Voltage gain of charge-transfer presensing

A DRAM cell of Cs = 30 fF is read onto a bitline of CB = 300 fF. An n-channel transfer gate joins the bitline to a small sense node of capacitance Cn. The task is to find how far the node moves, and to compare this with the movement of the bitline under plain charge sharing.

CONVENTIONS

All voltages are measured from ground. The transfer gate has gate voltage VG and threshold VT, and its cutoff voltage is Vp = VG − VT. It conducts when its lower terminal is below Vp and its two terminals differ in voltage. Current then flows from the higher terminal to the lower one.

Before the read, the bitline stands at Vp, the node at V0 > Vp, and the cell at Vcell ≤ Vp. All precharge devices are then turned off. The read has two phases:

Phase 1. The transfer gate is held off and the cell is connected to the bitline.
Phase 2. The transfer gate receives VG, while the cell stays connected.

Both signals are counted as positive drops:

D = drop of the bitline at the end of phase 1 (plain charge sharing)
S = drop of the node at the end of phase 2
G = S/D, the voltage gain, for Vcell < Vp

The model system has these assumed values: Cn = 40 fF, Vp = 2.4 V, V0 = 5 V and Vcell = 0.4 V.

Pause and predict. The bitline is much larger than the node. Will CB appear in the node drop S, in the bitline drop D, or in both? Write down a choice before going on.

DERIVATION 1: CHARGE BALANCE BETWEEN STATES OF REST

Step 1. Plain charge sharing.

The bitline and the cell form an isolated pair in phase 1. Their charge before connection equals their charge afterwards:

CB Vp + Cs Vcell = (CB + Cs)(Vp − D)

The term CB Vp cancels, which leaves

D = Cs (Vp − Vcell)/(CB + Cs).

For the model, D = 0.182 V.

Step 2. Where does phase 2 come to rest?

Pause and predict. The bitline now lies below Vp and the node lies above it. What can stop the current?

There are two possibilities. Either the bitline reaches Vp and the transfer gate cuts off, or the node and the bitline become equal before that. Take the first case, in which the node ends at or above Vp. The final bitline voltage is then Vp, and the cell, still connected, is also at Vp.

Step 3. Balance the charge of all three capacitors.

Current through the transfer gate moves charge among the node, the bitline and the cell without changing their sum. With the final node voltage written as V0 − S,

Cn V0 + CB Vp + Cs Vcell = Cn (V0 − S) + (CB + Cs) Vp.

Pause and predict. Which terms cancel?

Cn V0 and CB Vp stand on both sides. What remains is

Cn S = Cs (Vp − Vcell),

so that

S = Cs (Vp − Vcell)/Cn.

The bitline ends at the voltage at which it began, so its net change of charge is zero. The node has supplied the charge that lifts the cell from Vcell to Vp. This answers the first prediction: CB appears in D but not in S.

Step 4. Form the ratio.

G = S/D = (CB + Cs)/Cn

For the model, S = 1.50 V and G = 8.25. The node ends at 3.50 V, which is above Vp, as the chosen case requires.

DERIVATION 2: CURRENTS INTEGRATED OVER TIME

This route does not set up a balance between initial and final charges. It follows the current in each phase and adds up its effect.

Step 1. The cell current.

Let the access transistor act as a resistance Ra. With VB the bitline voltage and VC the cell voltage, the current from bitline to cell is i = (VB − VC)/Ra, and

CB dVB/dt = −i,  Cs dVC/dt = i.

Pause and predict. What equation does the difference w = VB − VC obey?

Subtracting the two rates gives

dw/dt = −i (1/CB + 1/Cs) = −w/τa,  τa = Ra CB Cs/(CB + Cs).

The difference starts at Vp − Vcell and decays exponentially. The bitline drop is the time integral of i divided by CB:

D = (1/CB) ∫₀^∞ [(Vp − Vcell)/Ra] exp(−t/τa) dt
  = (Vp − Vcell) τa/(Ra CB)
  = Cs (Vp − Vcell)/(CB + Cs).

Ra has dropped out.

Step 2. The transfer current.

Restart the clock at the beginning of phase 2. Let the bitline and the cell now share one voltage VB, so that together they present the capacitance M = CB + Cs. Let the transfer gate follow the square law of a saturated transistor with constant threshold and current factor k:

I = (k/2)(VG − VT − VB)² = (k/2)(Vp − VB)².

Saturation requires a drain-source voltage of at least VG − VT − VB. With the node at VN, this means VN − VB ≥ Vp − VB, or VN ≥ Vp.

Define the remaining bitline deficit u = Vp − VB. It starts at u = D. Since M dVB/dt = I,

du/dt = −k u²/(2M).

Pause and predict. Will u decay exponentially, as w did?

The rate is proportional to u², not to u. Dividing by −u² gives d(1/u)/dt = k/(2M). The reciprocal therefore grows linearly, and

u(t) = D/(1 + t/τ),  τ = 2M/(k D).

Step 3. The movement of the node.

The same current leaves the node, so Cn dVN/dt = −I. The node drop after time t is

S(t) = (1/Cn) ∫₀^t (k/2) D²/(1 + s/τ)² ds.

The integral of 1/(1 + s/τ)² from 0 to t is τ t/(t + τ). The prefactor follows from k D² τ/2 = M D. Together,

S(t) = (M D/Cn) · t/(t + τ).

Pause and predict. What happens to k as t grows without limit?

The fraction t/(t + τ) tends to 1, and k disappears with τ:

S = M D/Cn = (CB + Cs) D/Cn = Cs (Vp − Vcell)/Cn.

Dividing by D gives G = (CB + Cs)/Cn again. A larger k shortens the transfer but leaves its end point unchanged.

Step 4. Read the time scale.

With an assumed k = 0.2 mA/V², the model has τ = 18.1 ns. Half of the final node drop is reached at t = τ, and nine tenths at t = 9τ = 163 ns.

The gain available at time t is G(t) = (M/Cn) t/(t + τ). When M > Cn, setting G(t) = 1 gives

t₁ = τ Cn/(M − Cn).

In the model t₁ = 2.50 ns. Before t₁ the node has moved less than the bitline moved in phase 1; after t₁ it has moved more.

THE CONDITION ON THE NODE

Pause and predict. Can the gain be raised without limit by shrinking Cn?

The node must end no lower than Vp, so S ≤ V0 − Vp. Inserting S gives

Cn ≥ Cs (Vp − Vcell)/(V0 − Vp).

In the model the right side is 23.1 fF. At this value the gain is (V0 − Vp)/D = 14.3.

Now replace the node by an assumed 10 fF. The formula for S would ask for a drop of 6 V, more than the available V0 − Vp = 2.60 V. The second kind of rest from Derivation 1 applies instead: node, bitline and cell reach a common voltage Ve. Charge balance gives

Ve = (Cn V0 + CB Vp + Cs Vcell)/(Cn + CB + Cs).

For the smaller node, Ve = 2.30 V. This lies below Vp, so the bitline has not been restored. The actual node drop is V0 − Ve = 2.70 V.

The actual node drop follows the formula for S down to Cn = 23.1 fF; below that it levels off, while the formula keeps rising steeply. Both are plotted against Cn, with Cs = 30 fF, CB = 300 fF, Vp = 2.4 V, V0 = 5 V and Vcell = 0.4 V held fixed.

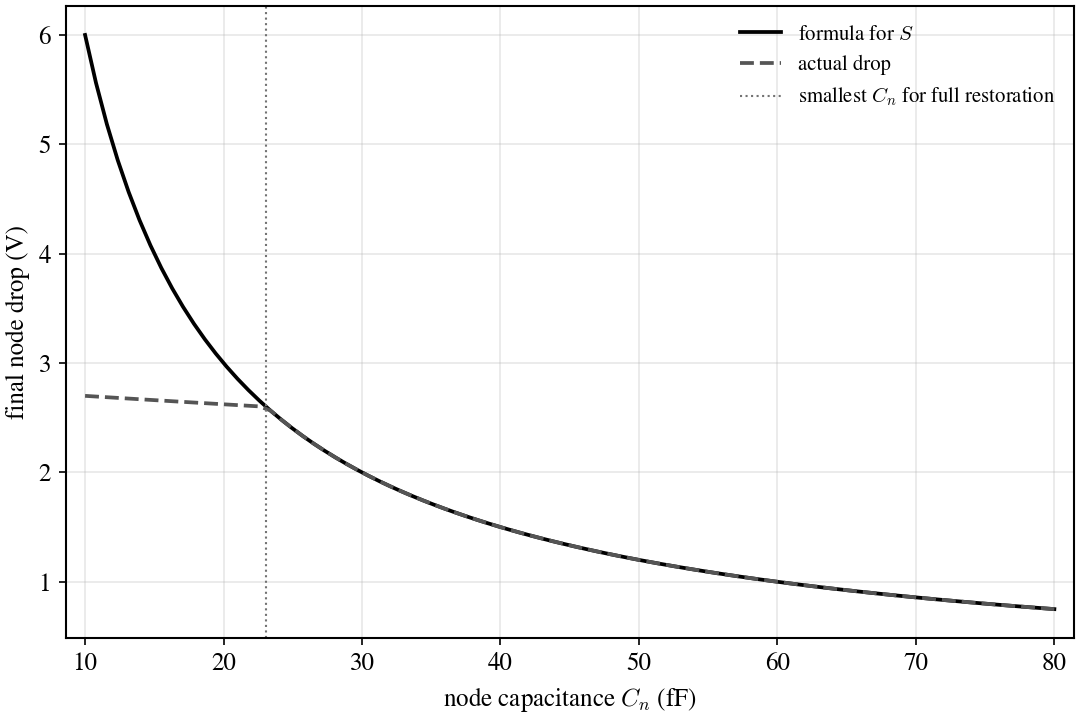

WHAT EACH ROUTE ASSUMES

Both routes assume:

• CB, Cs and Cn do not depend on voltage.
• No charge leaks away, and switching the gates injects none into the three capacitors.
• The bitline starts at the cutoff voltage Vp, and Vcell ≤ Vp.
• The node ends at or above Vp.

Derivation 1 also assumes that phase 1 and phase 2 each run until the current has stopped. It needs a definite cutoff voltage, but no law for the current above cutoff and no value for the access resistance.

Derivation 2 also assumes a constant access resistance in phase 1. In phase 2 it assumes a common voltage for bitline and cell, a constant threshold and the square law. In return it gives S(t), and hence the part of the signal that is missing when phase 2 is stopped early: a fraction τ/(t + τ) of the final drop.

The condition Vcell ≤ Vp has a direct meaning. If Vcell > Vp, phase 1 raises the bitline above Vp. Both terminals of the transfer gate are then above cutoff, no current flows in phase 2, and the node keeps the voltage V0.

CHECK YOUR UNDERSTANDING

Question 1. Double CB and keep everything else. What happens to S, D and G?

Answer. S stays at 1.50 V because CB does not enter it. D falls to 0.0952 V, and G rises to 15.8. The larger gain comes from a smaller reference signal, not from a larger node signal.

Question 2. What does the doubled bitline do to the transfer time?

Answer. Inserting D into τ gives

τ = 2(CB + Cs)²/[k Cs (Vp − Vcell)].

The time scale grows as the square of CB + Cs. In the model it is multiplied by 3.64.

Question 3. Two cells store Va and Vb, with Va < Vb ≤ Vp. By how much do their final node voltages differ?

Answer. If the node stays at or above Vp for the lower level Va, both drops follow the formula for S. Their difference is Cs (Vb − Va)/Cn. Under plain charge sharing the two bitline voltages differ by Cs (Vb − Va)/(CB + Cs). The ratio is again (CB + Cs)/Cn, so the gain applies to the difference between two stored levels as well as to a single drop.